**Wafer bow caused by unequal surface damage**

Sawing, lapping or deliberate back-side abrasion leaves a wafer in this model with a thin layer on one or both faces that tends to expand in its plane. The undamaged crystal resists the expansion. If the two faces push equally, the wafer stretches and stays flat; if they push unequally, it bends. The bow follows from the balance of forces and moments across the thickness.

**1. Premises and conventions**

The wafer is a circular (001) silicon plate of radius R and uniform thickness t, with t ≪ R. The axes x and y lie along [100] and [010] in the middle plane, and z is normal to it. Face 1, the back, is at z = +t/2. Face 2, the front, is at z = −t/2. The premises are:

(a) Without damage the wafer is flat and free of stress. Its weight and all support forces are left out.

(b) Damage gives the material an in-plane stress-free expansion e(z), equal in x and y and uniform over the wafer. It differs from zero within a depth d₁ below face 1 and a depth d₂ below face 2, and these two layers do not overlap.

(c) The damaged material has the elastic constants of the crystal, and the response is linear.

(d) Linear plate theory applies: strains quadratic in the slope of the wafer are dropped, and the free edge is described by its force and moment resultants.

The damage of face i is measured by the force per length

S_i = Y ∫ e dz, taken over layer i. (1)

Here Y is the biaxial modulus, found in Section 2. S_i is the compressive force per length in the layer when the whole wafer is held flat at its undamaged lateral size. It is positive for a layer that pushes outwards and negative for one that pulls inwards.

**2. The biaxial modulus**

Let ε be the total in-plane strain, equal in x and y. The elastic part is ε − e. Let η be the elastic strain along z. Cubic elasticity gives

σ_zz = 2C₁₂(ε − e) + C₁₁η,
σ_xx = σ_yy = (C₁₁ + C₁₂)(ε − e) + C₁₂η.

The faces carry no traction, and the plate state sought here has σ_zz = 0 throughout. Hence η = −2(C₁₂/C₁₁)(ε − e). Insertion into the second line gives

σ = Y(ε − e), Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁, (2)

where σ stands for σ_xx = σ_yy. Since the shear stress σ_xy is zero, every in-plane direction carries the same normal stress σ. The crystal axes therefore do not distinguish one part of the circular edge from another.

The modulus can also be written with Young's modulus E and Poisson's ratio ν for tension along [100]. In such a test the two lateral stresses vanish:

C₁₂ε_∥ + (C₁₁ + C₁₂)ε_⊥ = 0.

Thus ν = −ε_⊥/ε_∥ = C₁₂/(C₁₁ + C₁₂). The axial stress is C₁₁ε_∥ + 2C₁₂ε_⊥, so E = C₁₁ − 2C₁₂ν. Since 1 − ν = C₁₁/(C₁₁ + C₁₂),

E/(1 − ν) = [C₁₁(C₁₁ + C₁₂) − 2C₁₂²]/C₁₁ = Y. (3)

With E and ν taken for the ⟨100⟩ directions, E/(1 − ν) is thus the biaxial modulus of the cubic (001) plate.

**3. The deformed shape**

Consider a uniform stretch ε₀ of the middle plane and a uniform curvature κ. The displacements are

u_x = (ε₀ + κz)x,
u_y = (ε₀ + κz)y,
u_z = −κ(x² + y²)/2 + g(z).

With κ > 0 the wafer is a dome whose convex side is face 1. Differentiation gives

ε_xx = ε_yy = ε₀ + κz, ε_xy = 0. (4)

The transverse shear strain vanishes too, because

2ε_xz = ∂u_x/∂z + ∂u_z/∂x = κx − κx = 0,

and the same holds for y. The function g(z) supplies the normal strain needed for σ_zz = 0. It is the same at every radius, so it changes the local thickness but not the bow.

The remaining stress is

σ(z) = Y[ε₀ + κz − e(z)]. (5)

It does not depend on x or y, so the equations of internal equilibrium hold at every point. The faces are free of traction. What remains is the free edge, where the resultant force and moment per length must vanish:

∫ σ dz = 0, ∫ σz dz = 0, (6)

with both integrals from −t/2 to t/2. The transverse shear force is zero because the transverse shear stresses are zero.

These conditions fix the shape up to a rigid motion. Two solutions of the linear plate problem with the same e(z) differ by a solution without damage or load. Its elastic energy is zero. For C₁₁ > C₁₂ > 0 and C₄₄ > 0 the plate energy is positive for every stretch or curvature, so the difference contains neither.

**4. Force balance and moment balance**

The first condition in (6), with the stress (5), reads

Yε₀t − Y ∫ e dz = 0.

The term with κ has dropped out because z is odd about the middle plane. By definition (1),

ε₀ = (S₁ + S₂)/(Yt). (7)

The sum of the two forces stretches the wafer.

In the second condition the term with ε₀ drops out, for the same reason. Since ∫ z² dz = t³/12,

Yκt³/12 = Y ∫ ez dz. (8)

To evaluate the right side, let a_i be the mean depth of the expansion below face i, weighted with e. For a layer with S_i ≠ 0,

a_i = ∫ e × (depth below face i) dz / ∫ e dz.

In layer 1, z is t/2 minus the depth; in layer 2, z is −t/2 plus the depth. Therefore

Y ∫ ez dz = S₁(t/2 − a₁) − S₂(t/2 − a₂),

and (8) gives

κ = [6/(Yt²)] [S₁(1 − 2a₁/t) − S₂(1 − 2a₂/t)]. (9)

A face without damage contributes zero. If e has one sign within a layer, its mean depth satisfies 0 ≤ a_i ≤ d_i. For a uniform layer a_i = d_i/2.

Now let the layers be thin, d_i ≪ t, while S₁ and S₂ stay fixed. The lever arms tend to t/2, and

κ = 6(S₁ − S₂)/(Yt²). (10)

Equation (10) expresses a balance of moments. The layers exert the moment per length (S₁ − S₂)t/2, and the bent plate answers with Yt³κ/12.

Equation (9) also shows what the thin-layer step leaves out. With damage on face 1 alone, the curvature (10) has to be multiplied by 1 − 2a₁/t, or by 1 − d₁/t for a uniform layer. With equal forces S on both faces but different mean depths, a curvature 12S(a₂ − a₁)/(Yt³) remains. It vanishes if the two damage profiles are mirror images.

**5. The force held flat and the force carried after release**

S_i was defined for a wafer held flat. Take a uniform layer of depth d on face 1 and no damage on face 2, and put q = d/t. From (7) and (9),

ε₀ = S₁/(Yt), κ = 6S₁(1 − q)/(Yt²).

The compressive force per length left in the layer after release is

T₁ = S₁ − Y ∫ (ε₀ + κz) dz,

with the integral from t/2 − d to t/2. Over this layer ∫ dz = d and ∫ z dz = d(t − d)/2, so

T₁ = S₁[1 − q − 3q(1 − q)²]. (11)

To first order in q this is S₁(1 − 4q). One part of the relief comes from the stretch and three parts come from the bending. In the thin-layer limit T₁ and S₁ coincide, and S₁ may then be called the force per length carried by the damaged layer.

**6. From curvature to bow**

Bow B is defined here as the distance between the centre of the middle surface and the plane through its edge. The middle surface has the height −κr²/2 plus a constant, where r is the distance from the centre. Between r = 0 and r = R the height changes by κR²/2 in magnitude. With (10) and (3),

B = |κ|R²/2 = 3|S₁ − S₂|R²/(Yt²) = 3(1 − ν)|S₁ − S₂|R²/(Et²). (12)

The sign of S₁ − S₂ gives the direction. The face with the larger outward push becomes convex.

Premise (d) can now be expressed through B. The slope of the middle surface at the edge has the magnitude |κ|R, and the quadratic strain that goes with it is κ²R²/2. The bending strain at a face is |κ|t/2. Their ratio is

(κ²R²/2)/(|κ|t/2) = |κ|R²/t = 2B/t. (13)

The linear result is used under the condition 2B/t ≪ 1.

**7. What removal of damage does**

Removal of material leaves a thinner plate with the remaining expansion. The response is linear and elastic, so the new shape depends on the remaining profile and not on the order of the removal steps. The derivation can be repeated about the new middle plane. If the new thickness is t′ and the remaining forces are S₁′ and S₂′,

B′ = 3|S₁′ − S₂′|R²/(Yt′²). (14)

Four cases follow in the thin-layer limit.

**Equal forces are removed from both faces.** Let S₁′ = S₁ − ΔS and S₂′ = S₂ − ΔS. The difference S₁ − S₂ is unchanged, and

B′ = B(t/t′)².

A wafer that was flat stays flat. A wafer that was bowed keeps its bow, enlarged by the thickness factor. Equal removal therefore preserves a balance but does not create one.

**All damage is removed from both faces.** Then S₁′ = S₂′ = 0 and B′ = 0, whatever the bow was before.

**One face of a balanced wafer is cleared.** Let S₁ = S₂ = S > 0 before the step, and let all damage be removed from face 2. The bow rises from zero to

B′ = 3SR²/(Yt′²), (15)

and the face that keeps its damage becomes convex.

**One face of an unbalanced wafer is cleared.** Let S₁ > S₂ > 0. Clearing face 2 changes the difference from S₁ − S₂ to S₁, so the bow grows. Clearing face 1 changes the difference to −S₂, so the bow reverses its direction. Its magnitude falls if S₂/t′² < (S₁ − S₂)/t². One-sided removal can thus create, increase, reverse or reduce a bow, depending on the state before it.

When does clearing one face of an unbalanced wafer reduce its bow? The magnitude of the bow before and after clearing is plotted against S₂/S₁, with S₁, R and Y held fixed and the loss of thickness neglected (t′ = t). Clearing face 2 enlarges the bow for every S₂ > 0, while clearing face 1 reduces it only for S₂ < S₁/2; beyond the crossing the reversed bow is larger than the original one.

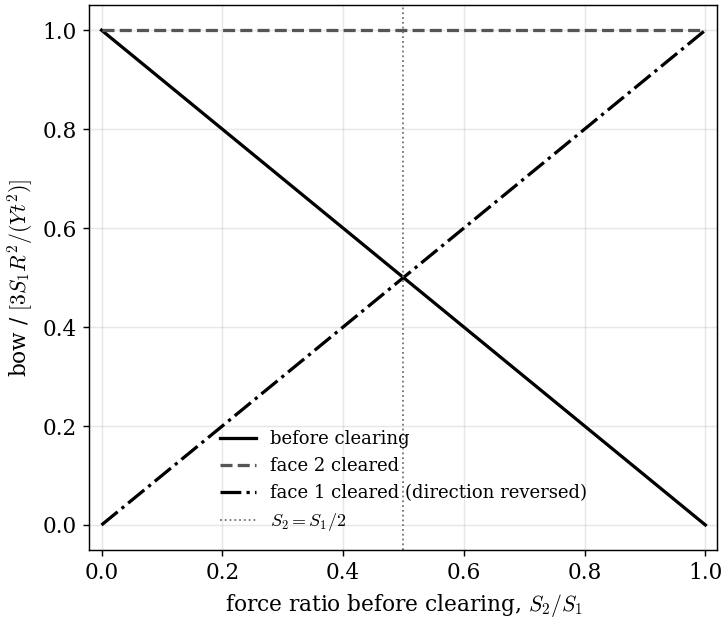

**8. Numerical illustration: a wafer with deliberate back-side damage**

A (001) silicon wafer has a diameter of 150 mm. Both faces first carry mirror-image damage, so the wafer is flat. The front is then polished until its damage is gone, while the back-side damage is kept. The thickness after polishing is 675 µm. The back layer is modelled as uniform, with an assumed force per length S₁ = 60 N/m and an assumed depth d₁ = 5 µm. The front now has S₂ = 0.

The compiled elastic constants are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018). Equation (2) gives

Y = 180 GPa.

By (1), the assumed force corresponds to a stress-free expansion e = S₁/(Yd₁) = 6.66 × 10⁻⁵.

The thin-layer curvature from (10) is

κ = 6S₁/(Yt²) = 0.00438 m⁻¹,

which is a radius of curvature of 228 m. With R = 75 mm, equation (12) gives the bow

B = 3S₁R²/(Yt²) = 12.3 µm.

The finite depth of the layer multiplies this by 1 − d₁/t and gives 12.2 µm. The ratio (13) is 2B/t = 0.037. By (11), the released layer still carries 58.2 N/m of the 60 N/m that it would carry in a wafer held flat.

The back is the convex face. With the front facing up, the centre of the wafer therefore lies below the plane of its edge by the bow just found. These values belong to the model with the assumed damage layer.